SOLUTION KEY: How far does the T² law hold for a vacancy in copper at 1300 K?

Problem. Each of the z = 12 nearest neighbours of a vacancy in fcc copper has one altered mode, along the line to the vacancy, with potential

V(x) = kx²/2 + ax³ + bx⁴, x > 0 towards the vacancy.

In the perfect crystal the same mode has V₀(x) = k₀x²/2 + b₀x⁴. It has no cubic term, because every fcc site is an inversion centre. The modes are independent and classical, masses are unchanged, and all potential constants are independent of T at the fixed pressure. The removed atom takes a bulk site, so its own modes cancel.

(a) Derive the T² law and name the step at which weak anharmonicity is assumed.
(b) Derive the first correction when that step is relaxed.
(c) Evaluate the correction at 1300 K.

Assumed model parameters:
k = 6 eV/Å², a = −2 eV/Å³, b = 1.2 eV/Å⁴
k₀ = 8 eV/Å², b₀ = 1 eV/Å⁴

(a) The T² law [6 marks]

Put x = y√(kB T/k). Then V/(kB T) = y²/2 + W, with

W = αy³ + βy⁴, α = a(kB T)^(1/2)/k^(3/2), β = b kB T/k².

The anharmonic free energy of one mode is F_anh = −kB T ln⟨exp(−W)⟩. The average is over a Gaussian of unit variance, for which ⟨y²ⁿ⟩ = (2n−1)!! and odd moments vanish. The cumulant series is

−ln⟨exp(−W)⟩ = κ₁ − κ₂/2 + κ₃/6 − κ₄/24 + …

Since α² and β are both proportional to T, the terms are sorted by powers of T. The lowest order is 3β − 15α²/2, so

F_anh = P(kB T)², P = 3b/k² − 15a²/(2k³).

This is where the assumption enters: α² and β are taken to be so small that the series may be cut after its first power of T.

Subtract the bulk value P₀ = 3b₀/k₀² and sum over the neighbours:

g_f = h₀ − T s₀ − AT², A = −z kB²(P − P₀).

The harmonic parts give s₀ = (z kB/2) ln(k₀/k), and h₀ is the static formation energy. From s_f = −∂g_f/∂T and h_f = g_f + T s_f:

s_f = s₀ + 2AT, h_f = h₀ + AT².

(b) The first correction [8 marks]

Keep the next power of T in the cumulant series. Three products contribute:

β² : −(105 − 3²)/2 = −48
α²β : +3(945 − 15·3)/6 = +450
α⁴ : −(11!! − 3·15²)/24 = −405

Hence F_anh = P(kB T)² + Q(kB T)³ + …, with

Q = −48b²/k⁴ + 450a²b/k⁵ − 405a⁴/k⁶.

For the bulk mode Q₀ = −48b₀²/k₀⁴. With B = −z kB³(Q − Q₀),

g_f = h₀ − T s₀ − AT² − BT³
s_f = s₀ + 2AT + 3BT²
h_f = h₀ + AT² + 2BT³

Relative to the T² law's own anharmonic term, the correction is BT/A in g_f, (3/2)BT/A in s_f and 2BT/A in h_f. The enthalpy term is therefore affected twice as strongly as the free energy term.

(c) Size at 1300 K [6 marks]

First check that x = 0 is the single stationary point of V. Since V′ = x(k + 3ax + 4bx²), this requires 9a² < 16bk, which the parameters satisfy.

The thermal energy is kB T = 112 meV, and the expansion parameters are α² = 0.00207 and β = 0.00373. The contributions are:

Quantity | T² law | correction | ratio
g_f (meV) | −12.9 | 1.64 | −12.7 %
s_f (kB) | 0.231 | −0.0439 | −19.1 %
h_f (meV) | 12.9 | −3.28 | −25.4 %

The correction opposes the T² term in all three quantities, because A > 0 and B < 0 here.

Check without the series: numerical integration of exp(−V/kB T) and exp(−V₀/kB T) gives an anharmonic part of g_f equal to −11.3 meV. The T² law gives −12.9 meV, and the corrected law gives −11.3 meV.

The relative error of the anharmonic part of g_f, measured against the numerical integration, is plotted against temperature for the T² law and for the corrected law, with z and the assumed potential constants held fixed. The error of the T² law grows almost in proportion to T and reaches 14.5 % at 1300 K, where that of the corrected law is −0.020 %.

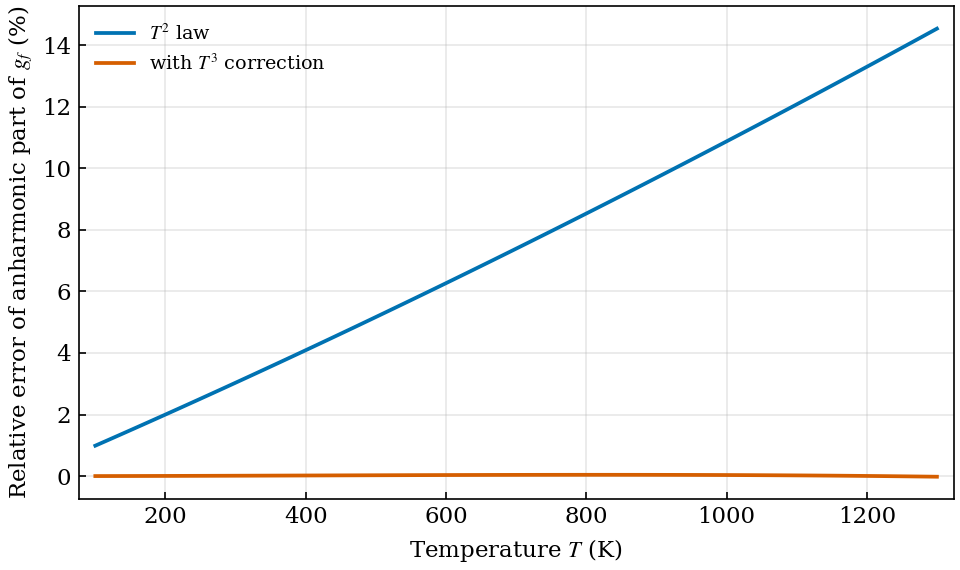

For dilute, non-interacting vacancies the equilibrium site fraction is exp(−g_f/kB T). The correction multiplies it by exp(BT²/kB) = 0.985.

Answer. In this model, cutting the series at T² overstates the anharmonic part of the formation enthalpy: the T³ correction to it is −25.4 % of the T² term. These sizes belong to the assumed potential constants; the formulas for A and B hold under the premises of the problem.